# Appendix: Lambert-function gate equation in strong accumulation

## 1. Conventions and premises

A planar gate stack consists of a metal gate, an oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, and a p-type semiconductor of permittivity $\varepsilon_s$. The coordinate $x$ points from the oxide–semiconductor interface at $x=0$ into the semiconductor, and the gate surface lies at $x=-t_{ox}$. The symbol $q$ denotes the positive elementary charge. Charges and capacitances are taken per unit area, and permittivities are absolute.

The electrostatic potential $\psi(x)$ in the semiconductor is measured from the neutral bulk, so that $\psi\to0$ and $d\psi/dx\to0$ as $x\to\infty$. Its interface value is the surface potential $\psi_s=\psi(0)$. The gate voltage $V_G$ is measured relative to the semiconductor bulk, and $V_{FB}$ is its value at flat band, where $\psi_s=0$. Accumulation of a p-type semiconductor means $V_G<V_{FB}$ and $\psi_s<0$. The abbreviations are

$$
V=|V_G-V_{FB}|,\qquad v=\frac{kT}{q},\qquad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}},\qquad G=\frac{\sqrt{2\varepsilon_s kT N_A}}{C_{ox}} .
$$

Both $v$ and $G$ are voltages. The derivation uses the following premises.

1. All quantities depend on $x$ alone. The acceptor density $N_A$ is uniform and every acceptor is ionised.
2. No current crosses the oxide, and the semiconductor is in thermal equilibrium with a constant Fermi level.
3. The carriers obey Boltzmann statistics with densities set by the local potential.
4. The oxide and its interface carry no charge, and the gate is an equipotential up to its surface.
5. The electron charge is omitted. This is the limit $n_i/N_A\to0$, where $n_i$ is the intrinsic carrier density.
6. Accumulation is strong: $|\psi_s|/v\gg1$.

Premise 5 follows from that limit in the whole accumulated region. Bulk neutrality with electrons included reads $p_0=N_A+n_0$, so $p_0\ge N_A$, and equilibrium gives $n_0=n_i^2/p_0\le n_i^2/N_A$. Wherever $\psi\le0$, the electron density is $n=n_0e^{\psi/v}\le n_0$. Hence $n/N_A\le(n_i/N_A)^2$, which vanishes in the limit, and $p_0\to N_A$.

## 2. First integral of the Poisson equation

With premises 1 to 3 and 5, the hole density is

$$
p(x)=N_A e^{-\psi(x)/v},
$$

and the charge density is $\rho=q(p-N_A)$. The Poisson equation becomes

$$
\frac{d^2\psi}{dx^2}=-\frac{qN_A}{\varepsilon_s}\left(e^{-\psi/v}-1\right). \tag{1}
$$

Multiplication by $2\,d\psi/dx$ turns the left side into a total derivative:

$$
\frac{d}{dx}\left(\frac{d\psi}{dx}\right)^2
=-\frac{2qN_A}{\varepsilon_s}\left(e^{-\psi/v}-1\right)\frac{d\psi}{dx}.
$$

Integration from a depth $x$ to infinity, with vanishing field and potential in the bulk, gives

$$
\left(\frac{d\psi}{dx}\right)^2
=\frac{2qN_A}{\varepsilon_s}\int_{\psi(x)}^{0}\left(e^{-\varphi/v}-1\right)d\varphi .
$$

The antiderivative of the integrand is $-ve^{-\varphi/v}-\varphi$. Therefore

$$
\int_{\psi}^{0}\left(e^{-\varphi/v}-1\right)d\varphi
=v\left(e^{-\psi/v}+\frac{\psi}{v}-1\right).
$$

In accumulation it is convenient to use the positive variable $y=-\psi/v$. Since $qv=kT$, the first integral is

$$
\left(\frac{d\psi}{dx}\right)^2=\frac{2kTN_A}{\varepsilon_s}F(y)^2,
\qquad F(y)=\sqrt{e^y-y-1}. \tag{2}
$$

For $y>0$ the power series of $e^y$ gives $e^y-y-1>0$. The field therefore has no zero where $\psi<0$, and it keeps one sign there. Because $\psi$ must rise from $\psi_s<0$ towards zero, that sign is $d\psi/dx>0$.

## 3. Semiconductor charge

The semiconductor charge is the integral of $\rho$ over depth. By the Poisson equation and the vanishing bulk field,

$$
Q_s=\int_0^\infty\rho\,dx
=-\varepsilon_s\int_0^\infty\frac{d^2\psi}{dx^2}\,dx
=\varepsilon_s\left.\frac{d\psi}{dx}\right|_{x=0}.
$$

It is positive in accumulation. With $y_s=|\psi_s|/v$, equation (2) gives

$$
|Q_s|=\sqrt{2\varepsilon_s kTN_A}\,F(y_s)=C_{ox}G\,F(y_s). \tag{3}
$$

## 4. Voltage balance across the stack

The oxide is free of charge, so its field $E_{ox}$ is uniform. The interface is free of charge, so the normal displacement is continuous:

$$
\varepsilon_{ox}E_{ox}=-\varepsilon_s\left.\frac{d\psi}{dx}\right|_{x=0}=-Q_s .
$$

The potential at the gate surface minus that at the interface is consequently

$$
V_{ox}=E_{ox}t_{ox}=-\frac{Q_s}{C_{ox}} .
$$

At flat band both $V_{ox}$ and $\psi_s$ are zero. A change of gate voltage leaves the chemical potentials of the gate metal and of the neutral semiconductor bulk, each relative to the local electrostatic potential, unchanged. It therefore changes the electrostatic potential difference between gate and bulk by the same amount. This gives

$$
V_G-V_{FB}=\psi_s+V_{ox}=\psi_s-\frac{Q_s}{C_{ox}} .
$$

In accumulation $\psi_s<0$ and $Q_s>0$, so both terms on the right are negative. Taking magnitudes yields

$$
V=|\psi_s|+\frac{|Q_s|}{C_{ox}}. \tag{4}
$$

Insertion of equation (3) gives the gate equation before the strong-accumulation step:

$$
V=vy_s+G\,F(y_s). \tag{5}
$$

## 5. Retaining the majority exponential

The ratio of $F(y)^2$ to its exponential term is

$$
\frac{F(y)^2}{e^y}=1-(1+y)e^{-y}.
$$

The subtracted term has the derivative $-ye^{-y}$, which is negative for $y>0$, and it tends to zero as $y\to\infty$. Premise 6 thus permits the replacement $F(y_s)\to e^{y_s/2}$. The charge relation and the gate equation become

$$
|Q_s|=C_{ox}G\,e^{|\psi_s|/(2v)}, \tag{6}
$$

$$
V=|\psi_s|+G\,e^{|\psi_s|/(2v)}. \tag{7}
$$

The factor 2 in the exponent comes from the square root in the field: the hole density at the surface grows as $e^{|\psi_s|/v}$, while the total charge grows as its square root.

The right side of equation (7) increases strictly with $|\psi_s|$. It equals $G$ at $|\psi_s|=0$ and grows without bound. Equation (7) therefore has one positive solution if $V>G$, and none if $V\le G$. The condition $V>G$ is required for the formula to describe accumulation; premise 6 additionally requires the resulting $|\psi_s|/v$ to be large.

## 6. Solution by the Lambert function

The principal Lambert function $W_0(z)$ is, for $z>0$, the positive solution $w$ of $we^w=z$. It is unique because $we^w$ increases from zero to infinity for $w\ge0$ and is negative for $w<0$.

Let $w$ be the oxide voltage in units of $2v$:

$$
w=\frac{V-|\psi_s|}{2v}.
$$

Equation (7) states that $2vw=G\,e^{|\psi_s|/(2v)}$. Substitution of $|\psi_s|=V-2vw$ into the exponent gives

$$
w=\frac{G}{2v}\,e^{V/(2v)}\,e^{-w}.
$$

Multiplication by $e^w$ separates the unknown from the gate voltage:

$$
we^w=z,\qquad z=\frac{G}{2v}\,e^{V/(2v)} .
$$

Since $z>0$, the solution is $w=W_0(z)$. The surface potential follows from the definition of $w$, and the charge follows from equation (4):

$$
\boxed{|\psi_s|=V-2v\,W_0\!\left[\frac{G}{2v}e^{V/(2v)}\right]} \tag{8}
$$

$$
\boxed{|Q_s|=2vC_{ox}\,W_0\!\left[\frac{G}{2v}e^{V/(2v)}\right]} \tag{9}
$$

With signs restored, $\psi_s=-|\psi_s|$ and $Q_s=+|Q_s|$. At $V=G$ the argument is $(G/2v)e^{G/(2v)}$, so $W_0=G/(2v)$ and equation (8) returns $|\psi_s|=0$, in agreement with the lower limit found in Section 5.

## 7. Growth with gate voltage

From here on, $W$ stands for $W_0(z)$. The logarithm of $We^W=z$ is

$$
W+\ln W=L,\qquad L=\ln z=\frac{V}{2v}+\ln\frac{G}{2v}. \tag{10}
$$

If $L\ge1$, then $z\ge e$ and $W\ge1$. Hence $\ln W\ge0$, which gives $W\le L$. This in turn gives $\ln W\le\ln L$, and equation (10) yields the two-sided bound

$$
L-\ln L\le W\le L. \tag{11}
$$

The surface potential can also be read directly from $2vW=G\,e^{|\psi_s|/(2v)}$:

$$
|\psi_s|=2v\ln\frac{2vW}{G}\le2v\ln\frac{2vL}{G}.
$$

Because $L$ is linear in $V$, the surface potential grows at most logarithmically with gate voltage at fixed $G$ and $T$. The remaining voltage falls across the oxide.

The differential capacitance makes the same division visible. Differentiation of equation (10) with respect to $V$ gives

$$
\left(1+\frac1W\right)\frac{dW}{dV}=\frac1{2v},
\qquad
\frac{dW}{dV}=\frac1{2v}\frac{W}{1+W}.
$$

The gate charge is $-Q_s$, and $V_G-V_{FB}=-V$ in accumulation. The gate capacitance is therefore

$$
C=\frac{d(-Q_s)}{dV_G}=\frac{d|Q_s|}{dV}
=C_{ox}\frac{W}{1+W}. \tag{12}
$$

Equation (6) gives the semiconductor capacitance $C_s=d|Q_s|/d|\psi_s|=|Q_s|/(2v)=C_{ox}W$. Equation (12) is thus the series combination

$$
\frac1C=\frac1{C_{ox}}+\frac1{C_s}.
$$

By equation (11), $W\to\infty$ as $V\to\infty$, and $C$ tends to $C_{ox}$ from below. The surface potential changes at the rate $d|\psi_s|/dV=1/(1+W)$.

## 8. Depth of the accumulated holes

The same replacement $F(y)\to e^{y/2}$, applied at every depth where the model has $y\ge0$, turns equation (2) into a first-order equation for the profile. Since $d\psi/dx=-v\,dy/dx$,

$$
\frac{dy}{dx}=-\frac1v\sqrt{\frac{2kTN_A}{\varepsilon_s}}\,e^{y/2}.
$$

The variable $e^{-y/2}$ has the constant derivative

$$
\frac{d}{dx}e^{-y/2}=\frac1{2v}\sqrt{\frac{2kTN_A}{\varepsilon_s}} .
$$

Integration from the surface gives

$$
e^{-y/2}=e^{-y_s/2}\left(1+\frac{x}{x_0}\right),
\qquad x_0=\frac{2v\varepsilon_s}{|Q_s|}, \tag{13}
$$

where equation (6) was used to express the length $x_0$ through the charge. With $p_s=N_Ae^{y_s}$, the hole density is

$$
p(x)=\frac{p_s}{(1+x/x_0)^2}. \tag{14}
$$

Equation (6) also gives $|Q_s|^2=2\varepsilon_s kTp_s$, from which $qp_sx_0=|Q_s|$. The hole charge between the interface and a depth $d$ is then

$$
q\int_0^d p\,dx=|Q_s|\,\frac{d}{d+x_0} .
$$

Half of $|Q_s|$ lies within the depth $x_0$. This depth belongs to the range $y\ge0$ if $y_s\ge2\ln2$, as equation (13) shows. Moreover, $C_s=|Q_s|/(2v)=\varepsilon_s/x_0$: the accumulation layer adds the series capacitance of a semiconductor slab of thickness $x_0$.

## 9. Bound on the omitted terms

The replacement made in Section 5 can be bounded without solving equation (5). Let $y_L=|\psi_s|/v$ be obtained from equation (8) with $V>G$, and let $y_F$ be the solution of equation (5) at the same gate voltage. Define

$$
H(y)=vy+G\,F(y),\qquad
s=\frac{F(y_L)}{e^{y_L/2}}=\sqrt{1-(1+y_L)e^{-y_L}} .
$$

The derivative of $F$ for $y>0$ is

$$
F'(y)=\frac{e^y-1}{2F(y)}>\frac{F(y)}2,
$$

because $F(y)^2=e^y-1-y<e^y-1$. Both $F$ and $H$ therefore increase. Equation (7) holds at $y_L$, so

$$
V-H(y_L)=G\left[e^{y_L/2}-F(y_L)\right]=2vW(1-s)>0 .
$$

Since $H(y_F)=V$, it follows that $y_F>y_L$. The Lambert formula gives too small a surface potential and, by equation (4), too large a charge.

The mean value theorem supplies a point $\xi$ between $y_L$ and $y_F$ with $V-H(y_L)=(y_F-y_L)H'(\xi)$. At this point

$$
H'(\xi)>v+\frac{G\,F(\xi)}2>v+\frac{G\,F(y_L)}2=v(1+sW).
$$

The last equality uses $G\,e^{y_L/2}=2vW$. Hence the difference in surface potential, $\delta=v(y_F-y_L)$, obeys

$$
0<\delta<2vW\,\frac{1-s}{1+sW}. \tag{15}
$$

At fixed $V$ the oxide voltage differs by the same amount $\delta$. The excess charge given by equation (9), divided by that charge, is therefore $\delta/(2vW)$, and it is smaller than $(1-s)/(1+sW)$. These bounds concern the step from equation (5) to equation (7), with premises 1 to 5 retained.

## 10. Numerical illustration

The model stack has a 10 nm SiO₂ layer on p-type silicon with $N_A$ equal to 10¹⁶ cm⁻³. The temperature is 300 K, and the gate voltage relative to flat band is −1 V. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The relative permittivity of the oxide is assumed to be 3.9, so the results below are those of the model stack.

The parameters of the gate equation are

- $v$ = 25.9 mV;
- $C_{ox}$ = 0.00345 F/m²;
- $G$ = 26.8 mV.

The condition $V>G$ is met. The argument of the Lambert function is $z$ = 1.30 × 10⁸, and its value is $W$ = 15.92. Equations (8), (9), (12), (13) and (14) then give the following results.

| Quantity | Value | Unit |
|---|---:|---|
| Surface potential magnitude $\lvert\psi_s\rvert$ | 177.0 | mV |
| Oxide voltage magnitude $V-\lvert\psi_s\rvert$ | 823.0 | mV |
| Accumulation charge $\lvert Q_s\rvert$ | 0.00284 | C/m² |
| Capacitance ratio $C/C_{ox}$ | 0.941 | 1 |
| Half-charge depth $x_0$ | 1.88 | nm |
| Surface hole density $p_s$ | 9.41 × 10¹⁸ | cm⁻³ |

The signed surface potential is −177.0 mV, and the semiconductor charge is positive. A numerical solution of equation (5), which retains all terms of $F$, gives $|\psi_s|$ = 177.2 mV. The difference $\delta$ is 0.202 mV, below the bound of 0.204 mV from equation (15). The Lambert formula exceeds the charge from equation (5) by 0.025 % of its own value.

The plot below shows $|\psi_s|$ against $V$ from equations (5) and (8), with the oxide thickness fixed at 10 nm, $N_A$ at 10¹⁶ cm⁻³ and the temperature at 300 K. The Lambert formula lies visibly below the full solution at small $V$, and the two curves merge as accumulation becomes strong. Both flatten with increasing $V$, as more of each added volt falls across the oxide.

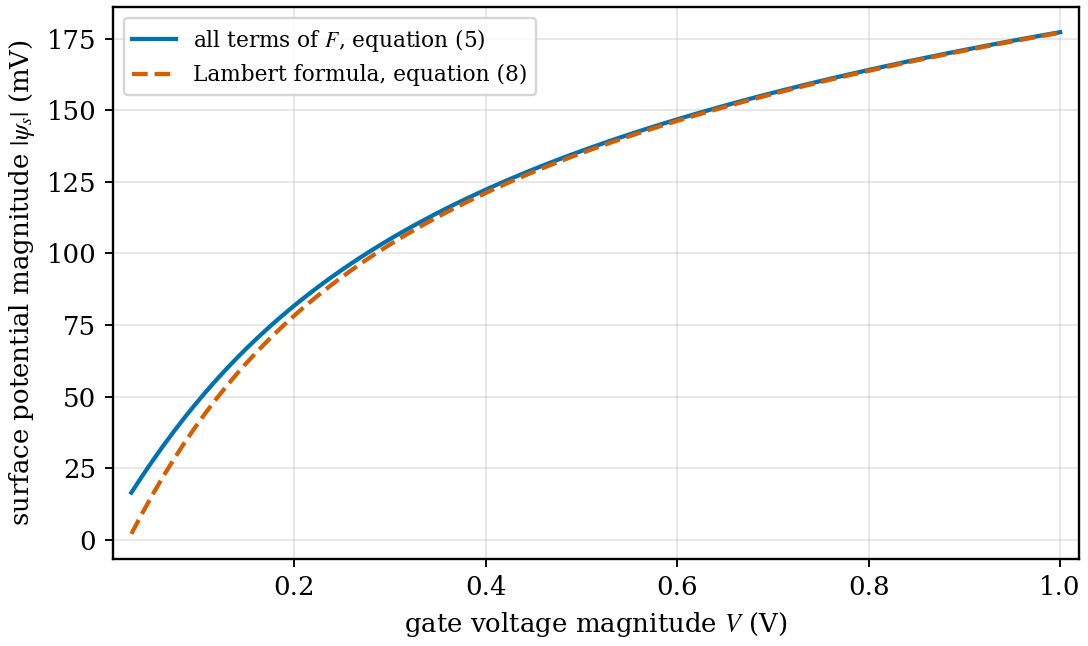

